# Rotational energy loss by quadrupole excitation: the sign of the downward transitions

## The attempt, which is wrong

**Student:** My result for the energy that electrons lose to molecular rotation is marked wrong, so here is every step. The gas consists of homonuclear rigid rotors of number density $N$, with levels $E_J=BJ(J+1)$ and fractional populations $f_J$ that sum to 1. The rotational constant $B$ is an energy. The molecules do not recoil, and the model has no other channel of energy exchange. An electron has mass $m$, energy $\varepsilon$ and speed $v=\sqrt{2\varepsilon/m}$.

**Lecturer:** Which cross sections do you assume?

**Student:** Those of Gerjuoy and Stein, for a point quadrupole in the first Born approximation. A superscript $+$ denotes $J\to J+2$, and a superscript $-$ denotes $J\to J-2$. The gaps are $\Delta_J^+=(4J+6)B$ and, for $J\ge2$, $\Delta_J^-=(4J-2)B$. The cross sections are

$$\sigma_J^\pm(\varepsilon)=\sigma_0\,w_J^\pm\sqrt{1\mp\frac{\Delta_J^\pm}{\varepsilon}},\qquad \sigma_0=\frac{8\pi}{15}q^2a_0^2, \tag{1}$$

$$w_J^+=\frac{(J+1)(J+2)}{(2J+1)(2J+3)},\qquad w_J^-=\frac{J(J-1)}{(2J-1)(2J+1)}.$$

The upward cross section is zero below its threshold, and the downward one is zero for $J=0$ and $J=1$. Here $a_0$ is the Bohr radius. The number $q$ is the quadrupole moment $\tfrac12\sum_i e_i(3z_i^2-r_i^2)$ of the molecular charges $e_i$ in units of $ea_0^2$, with $z$ along the molecular axis.

I define the energy-loss cross section $L=\sum_Jf_JL_J$, an energy times an area, so that the mean power lost by the electron is $P=NvL$.

**Lecturer:** Put a tilde on each quantity that comes from your wrong attempt.

**Student:** Both kinds of collision are inelastic, so I multiply each cross section by its gap and add:

$$\tilde L_J=\Delta_J^+\sigma_J^++\Delta_J^-\sigma_J^-.\qquad\text{(wrong)} \tag{2}$$

At high energy the square roots tend to 1. Each gap cancels one factor in a denominator:

$$\Delta_J^+w_J^+=2B\,\frac{(J+1)(J+2)}{2J+1},\qquad \Delta_J^-w_J^-=2B\,\frac{J(J-1)}{2J+1}. \tag{3}$$

Adding these and averaging over the levels gives

$$\tilde L=4B\sigma_0R,\qquad R=\sum_Jf_J\,\frac{J^2+J+1}{2J+1}.\qquad\text{(wrong as a loss)} \tag{4}$$

The setting is nitrogen in a cryogenic process at $T=$ 77 K and $p=$ 10 Pa, taken as an ideal gas with $N=p/k_BT$. I represent it by a model rotor with an assumed $B=$ 0.25 meV, an assumed $|q|=$ 1, and assumed nuclear-spin weights $g_J$ of 2 for even $J$ and 1 for odd $J$. All numerical results belong to this model. The populations are

$$f_J=\frac{g_J(2J+1)\,e^{-E_J/k_BT}}{Z},$$

where $Z$ normalises them, and I carry the sums through $J=40$. Then $\sigma_0=$ 4.69 × 10⁻¹⁷ cm² and $R=$ 2.41. My answer, the wrong one, is $\tilde L=$ 1.13 × 10⁻¹⁹ eV cm².

## The symptom

**Lecturer:** Warm your gas to 300 K, and $R$ rises to 4.57. For $k_BT\gg B$ the sums become integrals dominated by large $J$, the spin weights cancel, and

$$R\simeq\frac{\int_0^\infty J^2e^{-BJ^2/k_BT}\,dJ}{\int_0^\infty 2J\,e^{-BJ^2/k_BT}\,dJ}=\frac14\sqrt{\frac{\pi k_BT}{B}}.$$

According to you, at the same number density a hotter gas cools a fast electron more strongly.

**Student:** That is no contradiction. A hotter gas occupies levels with wider gaps, so each collision moves more energy.

**Lecturer:** Then take a case that thermodynamics decides. Maxwellian electrons whose temperature $T_e$ equals the gas temperature must exchange no net power with the gas.

**Student:** But (4) is a high-energy limit. You cannot test it on thermal electrons.

**Lecturer:** I shall test (2), with the square roots kept. Take the levels $J$ and $J+2$, whose gap is $\Delta=\Delta_J^+=\Delta_{J+2}^-$. The cross sections (1) obey

$$(2J+1)\,\varepsilon\,\sigma_J^+(\varepsilon)=(2J+5)\,(\varepsilon-\Delta)\,\sigma_{J+2}^-(\varepsilon-\Delta), \tag{5}$$

because both sides equal $\sigma_0\sqrt{\varepsilon(\varepsilon-\Delta)}\,(J+1)(J+2)/(2J+3)$. The Maxwellian rate coefficients are

$$k_J^\pm=\bar v\int_0^\infty\sigma_J^\pm\,x\,e^{-x}\,dx,\qquad x=\frac{\varepsilon}{k_BT_e},\qquad \bar v=\sqrt{\frac{8k_BT_e}{\pi m}}.$$

Insert (5) and shift the energy variable by $\Delta$. This gives $(2J+5)k_{J+2}^-=(2J+1)k_J^+e^{\Delta/k_BT_e}$. The two levels have the same spin weight, so

$$f_{J+2}\,k_{J+2}^-=f_J\,k_J^+\exp\left(\frac{\Delta}{k_BT_e}-\frac{\Delta}{k_BT}\right).$$

Grouped in such pairs, your terms give a mean power loss per electron of

$$\langle\tilde P\rangle=N\sum_Jf_J\,\Delta_J^+k_J^+\left[1+\exp\left(\frac{\Delta_J^+}{k_BT_e}-\frac{\Delta_J^+}{k_BT}\right)\right].\qquad\text{(wrong)} \tag{6}$$

At $T_e=T$ every bracket equals 2, and every term is positive.

**Student:** The remainder might be too small to matter.

**Lecturer:** We can evaluate it. With $z=\Delta_J^+/2k_BT_e$, the upward integral is

$$k_J^+=\bar v\,\sigma_0w_J^+\int_{2z}^\infty\sqrt{x(x-2z)}\;e^{-x}\,dx=\bar v\,\sigma_0w_J^+\,z\,e^{-z}K_1(z),$$

where $K_1$ is the modified Bessel function of the second kind. At $T_e=T=$ 77 K, equation (6) gives 4410 eV/s. The mean electron energy $\tfrac32k_BT$ divided by this power is 2.25 × 10⁻⁶ s. On that time scale your electrons would start to cool below the gas temperature with no work done, against the second law. That is the symptom.

## The faulty line

**Student:** Every term in (2) counts collisions that do occur. Collision frequencies add, so why should the losses not add?

**Lecturer:** A collision frequency counts each event with weight 1, and $Nv(\sigma_J^++\sigma_J^-)$ is the correct inelastic frequency for a gas in level $J$. An energy balance weights each event with the signed loss $\varepsilon-\varepsilon'$, where $\varepsilon'$ is the final electron energy. For a transition $J\to J'$, energy conservation gives

$$\varepsilon-\varepsilon'=E_{J'}-E_J.$$

This is $+\Delta_J^+$ for an upward transition and $-\Delta_J^-$ for a downward one. Your own cross section contains that sign: the root in (1) is $\sqrt{\varepsilon'/\varepsilon}$, and it exceeds 1 for the downward transition. The faulty line is (2), which books this gain as a loss.

**Student:** Suppose an electron excited the molecule in the first place. The electrons did pay that energy.

**Lecturer:** They paid it in the upward collision, where you have already counted it. Follow one molecule through $J\to J+2\to J$. It ends with its initial energy, so the electrons together have lost nothing. Line (2) charges them $2\Delta_J^+$.

## The mended derivation

**Lecturer:** With the signed weights, the loss from level $J$ is

$$L_J=\Delta_J^+\sigma_J^+-\Delta_J^-\sigma_J^-. \tag{7}$$

The bracket in (6) becomes 1 minus the exponential. It vanishes at $T_e=T$, is positive for $T_e>T$ and is negative for $T_e<T$. Heat now flows from the hotter system to the colder one. Take the high-energy limit again, using (3).

**Student:** The numerator is $(J+1)(J+2)-J(J-1)=4J+2$, so

$$L_J\to2B\sigma_0\,\frac{4J+2}{2J+1}=4B\sigma_0.$$

This is the same for every level, and the populations sum to 1. Therefore

$$\boxed{L\to4B\sigma_0=\frac{32\pi}{15}\,B\,q^2a_0^2} \tag{8}$$

whatever the populations are, thermal or not. But the cancellation of $J$ looks like an accident.

**Lecturer:** It follows from a sum rule. Let $\theta$ be the angle between the molecular axis and the quantisation axis, and let $V=(3\cos^2\theta-1)/2$. In terms of the rotor states $|JM\rangle$, the weights in (1) are

$$w_J^\pm=\frac{10}{3}\,\frac{1}{2J+1}\sum_M\left|\langle J\pm2,M|V|JM\rangle\right|^2.$$

The operator $V$ conserves $M$ and connects $J$ to $J$ and $J\pm2$, and the diagonal term transfers no energy. The rotor Hamiltonian is $H=-B\nabla_\Omega^2$, with $\nabla_\Omega^2$ the Laplacian on the unit sphere. Completeness gives

$$\sum_{J'}(E_{J'}-E_J)\left|\langle J'M|V|JM\rangle\right|^2=\tfrac12\langle JM|[V,[H,V]]|JM\rangle=B\,\langle JM|\left(\frac{dV}{d\theta}\right)^2|JM\rangle.$$

By the addition theorem of spherical harmonics, the probability density averaged over $M$ is isotropic for every $J$. The isotropic average of $(dV/d\theta)^2=9\cos^2\theta\sin^2\theta$ is $6/5$. Hence

$$\Delta_J^+w_J^+-\Delta_J^-w_J^-=\frac{10}{3}\cdot\frac65\,B=4B.$$

The commutator produces the signed difference $E_{J'}-E_J$. You used its absolute value, and so $J$ survived in your result.

**Student:** Yet $4B\sigma_0$ is positive too. Applied to thermal electrons, it would fail the test that you used against me.

**Lecturer:** Thermal electrons lie outside its range, as the next order shows. Expand the roots in (7) at fixed $J$:

$$L_J=4B\sigma_0-\frac{\sigma_0}{2\varepsilon}\left[(\Delta_J^+)^2w_J^++(\Delta_J^-)^2w_J^-\right]+O(\varepsilon^{-2}).$$

These two corrections add, because the upward root reduces the loss and the downward root increases the gain. By (3), the bracket equals $8B^2(J^2+J+3)=8B(E_J+3B)$. With $\langle E\rangle=\sum_Jf_JE_J$, the result to first order is

$$L\simeq4B\sigma_0\left[1-\frac{\langle E\rangle+3B}{\varepsilon}\right]. \tag{9}$$

In our cold gas $\langle E\rangle+3B=$ 7.30 meV, which exceeds $k_BT=$ 6.64 meV. For an electron with $\varepsilon=k_BT$, the correction is larger than the leading term.

**Student:** Is it then not enough for $\varepsilon$ to lie far above the gaps?

**Lecturer:** That makes each root close to 1, but (7) is a difference of two terms that both grow with $J$. The sum rule (8) needs $\varepsilon\gg E_J+3B$ for the populated levels, together with the rigid rotor and the cross sections (1). This condition includes yours, since $2(E_J+3B)-\Delta_J^+=2BJ(J-1)\ge0$. At large $J$ it is the stronger one, because $E_J$ grows as $J^2$ and the gap as $J$.

## The size of the error

**Student:** The levels $J=0$ and $J=1$ have no downward transition, so (2) is right for them. In a cryogenic gas the slip should do little harm.

**Lecturer:** That would need nearly all molecules to be in those two levels. At 77 K the model has $k_BT/B=$ 26.5, and the two levels hold 11.9% of the molecules. The correct high-energy value is $L=$ 4.69 × 10⁻²⁰ eV cm², against your 1.13 × 10⁻¹⁹ eV cm². You are too high by the factor $R=$ 2.41.

To see where the excess comes from, let $U$ and $D$ be the population-averaged upward loss and downward gain at high energy, in units of $4B\sigma_0$. Then $U-D=1$ and $U+D=R$, so $U=$ 1.70 and $D=$ 0.704. The downward collisions return 41.3% of what the upward ones take. Your excess is $2D$: you omitted the gain once and charged it once as a loss.

**Student:** Does the factor survive when the roots are kept?

**Lecturer:** Here are the thermal averages of (7) and (2) with the full cross sections, beside the expansion (9).

| $\varepsilon$ (eV) | $L/4B\sigma_0$ from (7) | $L/4B\sigma_0$ from (9) | $\tilde L/4B\sigma_0$ from (2), wrong | $\tilde L/L$ |
|---|---|---|---|---|
| 0.05 | 0.851 | 0.854 | 2.33 | 2.74 |
| 0.1 | 0.926 | 0.927 | 2.37 | 2.56 |
| 0.5 | 0.985 | 0.985 | 2.40 | 2.44 |
| $\to\infty$ | 1 | 1 | 2.41 | 2.41 |

At the three finite energies, (9) agrees with (7) to within one percent, and your error factor exceeds $R$.

What happens between these energies and the thermal range? The plot follows the thermal averages of (7) and (2), together with the expansion (9), for the model gas at 77 K with $B=$ 0.25 meV. At high energy (7) approaches 1 in units of $4B\sigma_0$ and your sum approaches $R=$ 2.41, but near $k_BT$ the correct loss turns negative, because slow electrons gain energy from the rotors, while yours stays positive.

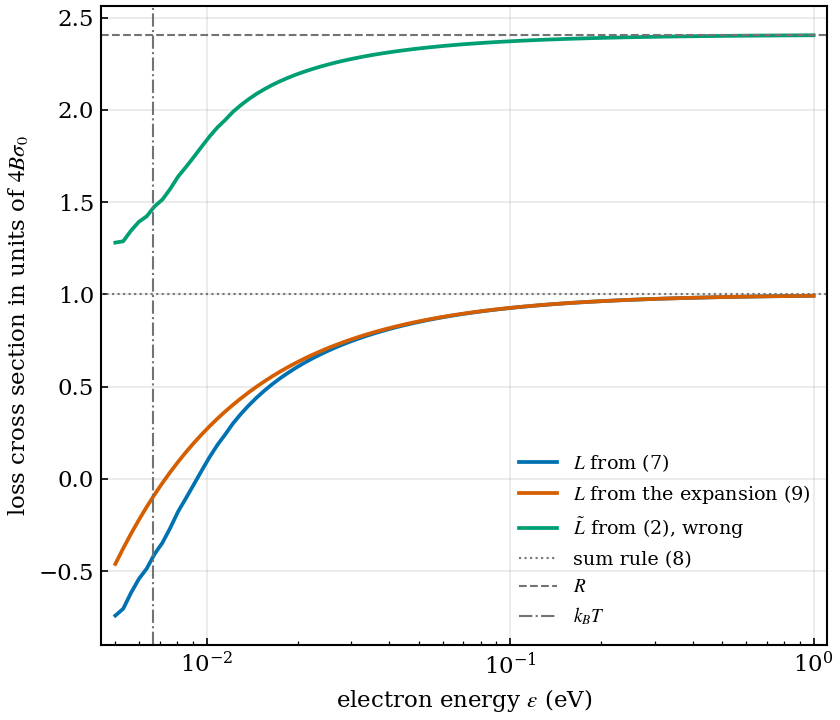

At the given pressure $N=$ 9.41 × 10¹⁵ cm⁻³. An electron of 0.5 eV then loses 1.82 × 10⁴ eV/s to rotation, where you predict 4.44 × 10⁴ eV/s. Its energy-loss time $\varepsilon/P$ is 2.74 × 10⁻⁵ s, and you shorten it to 1.13 × 10⁻⁵ s.

**Student:** Could I absorb the factor by dividing $q$ by $\sqrt R$?

**Lecturer:** That would repair the high-energy limit at 77 K. At 300 K the same rescaled formula would be too high by a factor of 1.90, since (8) does not depend on temperature and (4) does. Equation (6) would also remain positive at $T_e=T$ for any nonzero $q$. Subtracting the downward transitions, as in (7), removes both faults.